Optimum spacing of vertical isothermal plates in natural convection

A heat sink without a fan is modelled here as a row of vertical plates that fills a given volume. The gap S between the plates sets two things at once: the number of plates that fit, and the heat transfer coefficient h on each face. The heat removed is proportional to their product. We find h for narrow gaps and for wide gaps, join the two limits by a stated rule, and then find the gap that makes the product greatest.

1. Geometry and premises

The plates have height L and depth D, the depth being measured horizontally along their faces. They stand side by side across a width W. Two neighbouring plates form a channel of clear gap S, open at the bottom and at the top. The coordinate x runs upward from the lower edge. The coordinate y runs across the gap from its mid-plane, so the walls are at y = ±S/2. The air velocity has the components u along x and w along y. Far from the plates the air is at rest at a uniform temperature T∞, and θ = T − T∞ is the excess temperature. Gravity g acts downward.

The premises are these.

(a) Every plate is at the same uniform excess temperature ΔT > 0.

(b) The flow is steady, laminar and two-dimensional. Nothing varies along the depth, so D enters as a multiplying factor.

(c) The air is a Boussinesq fluid: its density is ρ(1 − βθ) in the weight term and the constant ρ elsewhere. The expansion coefficient β, conductivity k, kinematic viscosity ν and specific heat c_p are constants. The thermal diffusivity is α = k/(ρc_p), and the Prandtl number is Pr = ν/α. Viscous heating and compression work are left out of the energy balance.

(d) The flow is slender and obeys the boundary-layer equations: diffusion of heat and momentum along x is left out, and the pressure is uniform across the gap.

(e) Air reaches the inlet at T∞ with a uniform speed, having been accelerated from rest without loss. It leaves the top at the pressure of the surrounding air.

(f) The heat counted is that which convection takes from the faces bounding the channels. Radiation, the plate edges, the base that carries the plates and the outer faces of the two end plates are outside the model.

(g) The plates are thin, so the number of channels is N = W/S, and N is treated as a continuous variable. Section 8 extends the result to a finite thickness and a whole number of channels.

Two more premises, the value of one coefficient and the joining rule, are stated in sections 4 and 5.

2. Governing equations and the channel Rayleigh number

In the still air outside, the pressure p∞ is hydrostatic: dp∞/dx = −ρg. Inside a channel write the pressure as p = p∞ + P. The upward force per unit volume from pressure and weight together is then

−dp/dx − ρ(1 − βθ)g = −dP/dx + ρgβθ.

The last term is the buoyancy. With premises (b) to (d), conservation of mass, vertical momentum and energy read

∂u/∂x + ∂w/∂y = 0,   (1)

u ∂u/∂x + w ∂u/∂y = −(1/ρ) dP/dx + gβθ + ν ∂²u/∂y²,   (2)

u ∂θ/∂x + w ∂θ/∂y = α ∂²θ/∂y².   (3)

At the walls u = w = 0 and θ = ΔT. Let ū be the speed averaged over the gap, which by (1) is the same at every height. Premise (e) and Bernoulli's law give θ = 0, u = ū and P = −ρū²/2 at x = 0, and P = 0 at x = L.

Let q be the heat that one channel takes from its two walls, per unit time and per unit depth. By Fourier's law and the symmetry of the channel, q is 2k times the integral of ∂θ/∂y at y = S/2 over the height. We define the mean heat transfer coefficient and the Nusselt number by

h = q/(2LΔT),   Nu_S = hS/k.   (4)

This h is referred to the difference between the wall and the room, not to the local temperature of the air in the channel. The warming of the air on its way up is therefore contained in h.

To find what Nu_S depends on, introduce scaled variables:

x = LX,   y = SY,   u = (αL/S²)U,   w = (α/S)V,   θ = ΔT·Θ,   P = (ρναL²/S⁴)Π.

The velocity scale αL/S² is the speed at which air covers the height L in the time S²/α that heat needs to diffuse across the gap. Both terms of (1) now carry the factor α/S², and all terms of (3) carry the factor αΔT/S², so these two equations lose every parameter. In (2) the inertia terms carry α²L/S⁴, while the pressure and viscous terms carry ναL/S⁴. Dividing by the latter gives

(1/Pr)(U ∂U/∂X + V ∂U/∂Y) = −dΠ/dX + RΘ + ∂²U/∂Y²,   (5)

where

R = gβΔT S⁴/(ανL)   (6)

is the channel Rayleigh number. The inlet condition becomes Π = −Ū²/(2Pr), with Ū the scaled mean speed, and the other boundary conditions contain no parameter. By (4), Nu_S is the integral of ∂Θ/∂Y at the wall from X = 0 to X = 1. Hence Nu_S is a function of R and Pr, and for a given gas a function of R.

The gap is the design variable, so it helps to separate it from the fixed quantities. Define the Rayleigh number of the plate height and a length ℓ by

Ra_L = gβΔT L³/(αν),   ℓ = L Ra_L^(−1/4) = [ανL/(gβΔT)]^(1/4).   (7)

Neither contains S. With the scaled gap s = S/ℓ, equation (6) becomes

R = s⁴.   (8)

3. The narrow gap

Look for a fully developed flow, in which the air has reached the wall temperature and the velocity no longer changes with height: θ = ΔT, w = 0 and u = u(y). This satisfies (1) and (3) identically. The inertia terms of (2) vanish, and with G = dP/dx there remains

ν d²u/dy² = −(gβΔT − G/ρ).

The left side does not depend on x and the right side does not depend on y, so G is a constant. Integrating twice, with u = 0 at y = ±S/2, gives the parabola

u(y) = (gβΔT − G/ρ)(S²/4 − y²)/(2ν).   (9)

The integral of S²/4 − y² over the gap is S³/6. The mean speed is therefore ū = (gβΔT − G/ρ)S²/(12ν), which for G = 0 takes the value

u₀ = gβΔT S²/(12ν).   (10)

Two checks show that this flow, with G = 0, describes the channel as R → 0 at fixed Pr.

The first concerns the pressure. Between inlet and outlet P rises by ρū²/2, so G = ρū²/(2L). This is positive, which makes ū smaller than u₀. The ratio of the pressure term to the buoyancy term is then bounded:

G/(ρgβΔT) < u₀²/(2gβΔT L) = R/(2 × 12² × Pr).

The bound vanishes with R, so ū tends to u₀.

The second concerns the entrance zone. The incoming air needs a time of order S²/α to take up the wall temperature. In that time it rises a distance of order u₀S²/α, which by (6) and (10) equals RL/12. The velocity profile forms in a time of order S²/ν, over a distance of order RL/(12Pr). Both distances become a vanishing fraction of L as R → 0.

The heat now follows from an energy balance. With the help of (1), equation (3) can be written as

∂(uθ)/∂x + ∂(wθ)/∂y = α ∂²θ/∂y².

Multiply by ρc_p and integrate over the gap and the height. The second term gives nothing, because w = 0 at the walls. The first gives the enthalpy flow at the top, because θ = 0 at the inlet. The right side gives q. At the top θ = ΔT across the whole gap, so

q = ρc_p u₀SΔT = (k/α) gβΔT² S³/(12ν) = kΔT(L/S)R/12.   (11)

Inserting this in (4) gives the narrow-gap Nusselt number

Nu_n = R/24.   (12)

In this limit the heat is set by the amount of air that the channel passes. By (11) it grows as S³ and does not depend on L: extra height adds as much friction as buoyancy, and the air has no capacity left to take heat from the extra surface.

4. The wide gap

The opposite limit is that of a single plate facing air at rest. The pressure is uniform across the moving layer and equals p∞ outside it, so P = 0. The boundary conditions are u = w = 0 and θ = ΔT on the plate, with u and θ tending to zero far from it. The gap no longer appears in the problem.

Repeat the scaling of section 2 with ℓ in place of S. The coefficient of Θ in (5) becomes gβΔT ℓ⁴/(ανL), which equals 1 by the definition (7). The scaled equations and boundary conditions then contain Pr and no other parameter. Two things follow. The thickness of the warm layer at the top of the plate is ℓ times a function of Pr, so a wide gap means S ≫ ℓ, or R ≫ 1. And the scaled wall gradient averaged over the height, which is hℓ/k, is a number C that depends on Pr.

Thus h = Ck/ℓ, or equivalently hL/k = C Ra_L^(1/4). Multiplying h by S/k and using (8) gives the wide-gap Nusselt number

Nu_w = Cs = C R^(1/4).   (13)

The scaling fixes the exponent 1/4 and leaves C open. We take C = 0.59 as an assumed parameter of the model for air. The formulas below keep C as a symbol, so that its effect on the result can be read off.

5. Joining the two limits

The ratio of the two limiting forms is Nu_n/Nu_w = R^(3/4)/(24C) = s³/(24C). They are equal at the scaled gap

s_c = (24C)^(1/3) = 2.42.

Below s_c the narrow-gap value is the smaller of the two, and above s_c the wide-gap value is. Each limit thus applies on the side where it is the smaller. As the last premise we adopt a joining rule that selects the smaller value at both ends and passes smoothly between them:

1/Nu_S² = 1/Nu_n² + 1/Nu_w².   (14)

Inserting (12) and (13) gives

Nu_S = [A/R² + B/R^(1/2)]^(−1/2),   (15)

with A = 24² = 576 and B = 1/C² = 2.873.

As R → 0 the first term in the bracket outgrows the second, and (15) returns (12). As R → ∞ the second outweighs the first, and (15) returns (13). The constant A was derived in section 3, whereas B rests on the assumed C.

6. The heat removed from a fixed volume, and its maximum

Hold W, D, L, ΔT and the properties of the air fixed, so that ℓ is fixed as well. Each channel has two faces of area LD, and there are N = W/S channels. With h = k Nu_S/S the total heat flow is

Q = N·2LD·hΔT = 2kΔT·WDL·Nu_S/S².   (16)

One factor 1/S comes from the number of channels and the other from the definition of Nu_S. Now put S = sℓ and R = s⁴. Equation (15) becomes Nu_S = (A/s⁸ + B/s²)^(−1/2). Dividing it by s² multiplies the contents of the bracket by s⁴, so

Q = (2kΔT·WDL/ℓ²) F(s)^(−1/2),   F(s) = A/s⁴ + Bs².   (17)

For small s the factor F^(−1/2) tends to s²/24: the heat per channel falls as S³, while the number of channels grows as 1/S. For large s it tends to C/s: each face has reached the coefficient of a single plate, and widening the gap removes faces. So Q tends to zero at both ends, and it is greatest where F is least.

The first two derivatives of F are

dF/ds = −4·A/s⁵ + 2·Bs,   d²F/ds² = 20·A/s⁶ + 2·B.   (18)

The second derivative is positive for every s > 0, and F grows without bound at both ends. F therefore has a single stationary point, which is its minimum. Setting the first derivative to zero gives

s_opt⁶ = 2·A/B,   or   s_opt = 2^(1/6)(24C)^(1/3).   (19)

Returning to the gap through (7), and to R through (8), we have the result:

S_opt = 2.716 L Ra_L^(−1/4),   R_opt = (2·A/B)^(2/3) = 54.4.   (20)

It holds under premises (a) to (g), with the assumed C and the joining rule (14).

The coefficient and the heat flow at the optimum follow from (19), which says that A/s⁴ = Bs²/2 there. Hence F(s_opt) = (3/2)Bs_opt², and F^(−1/2) = √(2/3)·C/s_opt. Since Nu_S = s²F^(−1/2),

Nu_opt = √(2/3)·C s_opt = 1.31,   h_opt = √(2/3)·Ck/ℓ.   (21)

Each face in the best array thus has √(2/3) = 0.816 times the coefficient of a single plate, whatever the value of C.

Inserting the same value of F in (17), with 1/ℓ² = Ra_L^(1/2)/L², gives the greatest heat flow:

Q_opt = K·kΔT·(WD/L)·Ra_L^(1/2),   K = 2√(2/3)·C/s_opt = 0.355.   (22)

7. Consequences for design

Dependence on size and temperature. At fixed air properties, (7) and (20) give S_opt ∝ (L/ΔT)^(1/4). The best gap does not depend on W or D, and doubling the height widens it by the factor 2^(1/4) = 1.19. Equation (22) gives Q_opt ∝ WD·L^(1/2)·ΔT^(3/2), where the gap is chosen anew for each L and ΔT. Doubling the volume through the width or the depth therefore doubles the heat, while doubling it through the height multiplies the heat by √2.

The cost of missing the optimum. Write r = S/S_opt. At the optimum the first term of F makes up 1/3 of the total and the second 2/3, so

F(s)/F(s_opt) = (r⁻⁴ + 2r²)/3.

By (17), then,

Q/Q_opt = r² [3/(1 + 2r⁶)]^(1/2).   (23)

This curve contains neither A nor B. For r = 1 + e with small e, the ratio of the F values is 1 + 4e² to second order, so Q/Q_opt = 1 − 2e² to the same order. A small error in the gap costs heat in second order. For large errors (23) gives 0.426 at half the best gap and 0.610 at twice the best gap.

The narrow side is the worse one for any factor λ > 1. The value of r⁻⁴ + 2r² at r = 1/λ exceeds its value at r = λ by

(λ⁴ − λ⁻⁴) − 2(λ² − λ⁻²) = (λ² − λ⁻²)(λ − 1/λ)²,

which is positive. A gap too narrow by a given factor thus removes less heat than a gap too wide by the same factor.

Dependence on the two added premises. By (19) and (22), S_opt ∝ C^(1/3) and Q_opt ∝ C^(2/3). A small relative change in the assumed C changes the best gap by one third as much.

To see the effect of the joining rule, replace the exponent 2 in (14) by any n > 0. The quantity to be minimised is then (24/s²)ⁿ + (s/C)ⁿ. Its derivative vanishes where 2(24/s²)ⁿ = (s/C)ⁿ, that is, at

s = 2^(1/(3n)) (24C)^(1/3).   (24)

For n = 2 this is (19). For n = 1 it gives 3.05, and as n → ∞ it falls to s_c = 2.42. Every rule of this family with n ≥ 1 puts the optimum between these two values, and all of them give the same proportionality of the best gap to L Ra_L^(−1/4).

8. Plates of finite thickness

Let each plate have thickness t, and keep (15) for the channel between two plates. Measure W between the mid-planes of the two end plates. Then N = W/(S + t), and the array has N + 1 plates. With τ = t/ℓ, the heat flow (17) is multiplied by the open fraction of the width, s/(s + τ):

Q = (2kΔT·WDL/ℓ²) F(s)^(−1/2) s/(s + τ).   (25)

Its logarithmic derivative is

d(ln Q)/ds = (2·A − Bs⁶)/[s(A + Bs⁶)] + τ/[s(s + τ)].

Over the common denominator s(s + τ)(A + Bs⁶), which is positive, the terms in τBs⁶ cancel and the numerator is 2·As + 3·Aτ − Bs⁷. Put s = r·s_opt, where s_opt is still the thin-plate value, and use Bs_opt⁶ = 2·A. The numerator becomes 2·A·s_opt·[r + 3t/(2S_opt) − r⁷]. It vanishes when

r⁷ − r = 3t/(2S_opt).   (26)

The left side is zero or negative for 0 < r ≤ 1 and rises steadily without bound for r > 1. For t > 0 there is therefore one positive root, and it lies above 1. The numerator is positive below the root and negative above it, so the root is the maximum of Q. Thickness widens the best gap. For t ≪ S_opt put r = 1 + e; the left side of (26) is 6e to first order, and the best gap is S_opt + t/4 to that order.

A real count of channels is a whole number. Since Q has a single maximum in S, and N falls steadily as S grows, the best whole number is one of the two that enclose the continuous optimum.

9. The temperature along a fin

When the plates are fins fed from a base, premise (a) can be checked with a conduction model. Let z be the horizontal distance from the base, from 0 to D, and let k_f be the conductivity of the fin. Take the excess temperature θ_f of the fin to depend on z alone, with θ_f = ΔT at the base, no heat flow through the tip, and a fixed uniform h on both faces.

A strip of width dz gains k_f·tL·(d²θ_f/dz²)dz by conduction and loses 2hLθ_f dz to the air. Equating the two gives d²θ_f/dz² = m²θ_f, with m² = 2h/(k_f t). The solution that meets both end conditions is

θ_f(z) = ΔT cosh[m(D − z)]/cosh(mD).   (27)

The tip is cooler than the base by ΔT[1 − 1/cosh(mD)]. The mean of θ_f/ΔT over the depth is the fin efficiency η = tanh(mD)/(mD), which is the ratio of the heat given off to that of an isothermal fin with the same h. Premise (a) corresponds to mD → 0, where η → 1.

10. Numerical illustration

An aluminium fin array is L = 100 mm tall and stands ΔT = 40 K above room air at T∞ = 300 K, with g = 9.81 m/s². Its width is W = 100 mm, its depth is D = 30 mm, and its fins are t = 1 mm thick.

The air is represented by a model gas with the assumed values k = 0.028 W/(m·K), ν = 18 mm²/s and α = 25 mm²/s, so that Pr = 0.72. The gas is taken as ideal, for which β = 1/T, and β is evaluated at the mean temperature T∞ + ΔT/2 = 320 K. The aluminium is represented by a model solid with an assumed conductivity k_f = 200 W/(m·K). The results below are those of this model.

Thin plates. Equation (7) gives Ra_L = 2.72 × 10⁶ and ℓ = 2.46 mm. By (20) the best gap is

S_opt = 2.716 × 2.461 mm = 6.68 mm.

The ratio of gap to height is S_opt/L = 0.067. By (21) the coefficient is h_opt = 5.48 W/(m²·K), against 6.71 W/(m²·K) for a single plate. By (22) the volume gives off Q_opt = 19.7 W.

Fins of the given thickness. The right side of (26) is 0.224, and its root is r = 1.033. The best gap becomes 6.91 mm; the first-order formula S_opt + t/4 gives 6.93 mm. The corresponding number of channels is W/(S + t) = 12.6, so the best whole number is 12 or 13.

The table lists these two together with a sparser and two denser arrays. In each row S = W/N − t, R comes from (6), Nu_S from (15), h from (4), and Q = 2NLDhΔT.

N | S (mm) | R | Nu_S | h (W/(m²·K)) | Q (W)
8 | 11.5 | 477 | 2.73 | 6.65 | 12.76
12 | 7.33 | 78.8 | 1.55 | 5.92 | 17.04
13 | 6.69 | 54.7 | 1.31 | 5.49 | 17.12
16 | 5.25 | 20.7 | 0.711 | 3.79 | 14.57
20 | 4 | 6.98 | 0.278 | 1.95 | 9.35

The array with 13 channels removes the most heat, a fraction 0.87 of the thin-plate maximum. The array with 20 channels has 1.54 times its surface and removes 0.55 times its heat.

The heat flow Q is plotted against the gap S for this volume at ΔT = 40 K, with the five arrays of the table as points. For thin plates it follows the narrow-gap limit, rising as S², passes its maximum of 19.7 W at S_opt = 6.68 mm, a little beyond the gap where the two limits meet, and approaches the wide-gap limit, falling as 1/S. A fin thickness of 1 mm lowers the whole curve and moves the maximum only slightly, to 6.91 mm.

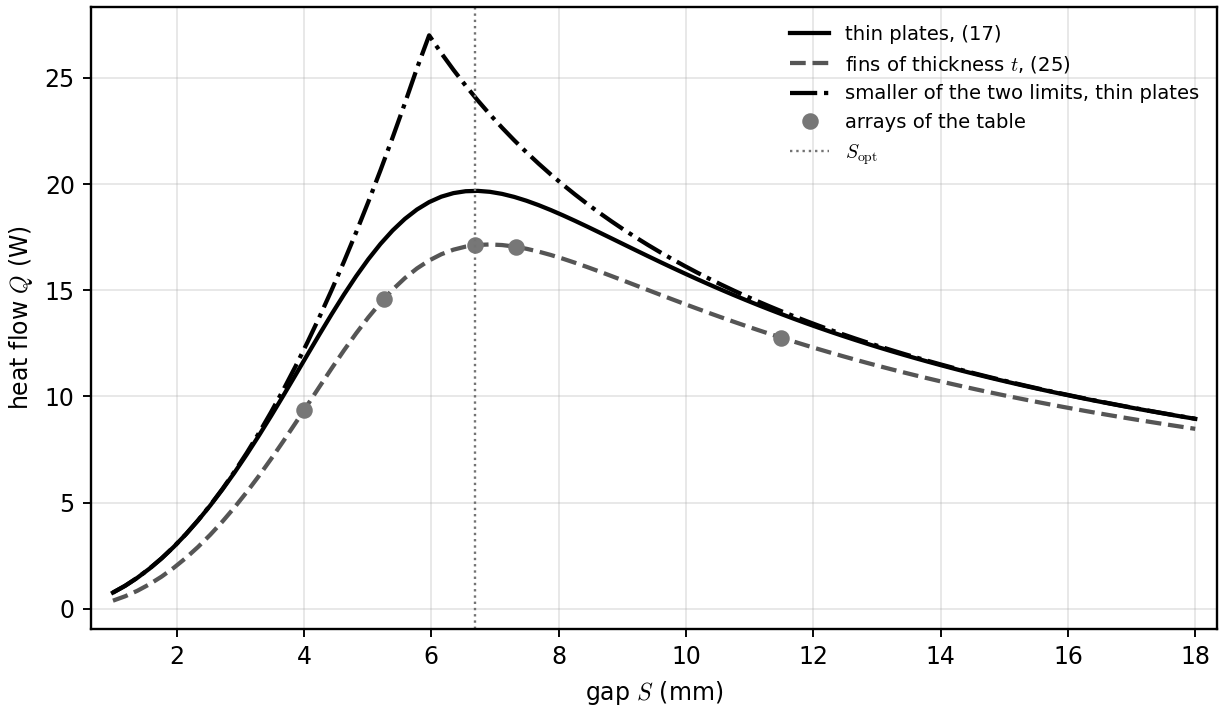

For the array with 13 channels, section 9 gives mD = 0.222. The fin tips are 0.97 K cooler than the base, and the fin efficiency is η = 0.984. At fixed h, conduction in the fins thus lowers the heat flow by 1.6 percent from its isothermal value.

The best isothermal design in this volume has 14 fins with gaps of 6.69 mm. It removes 17.1 W by convection at 40 K above the room, which is a thermal resistance ΔT/Q of 2.34 K/W.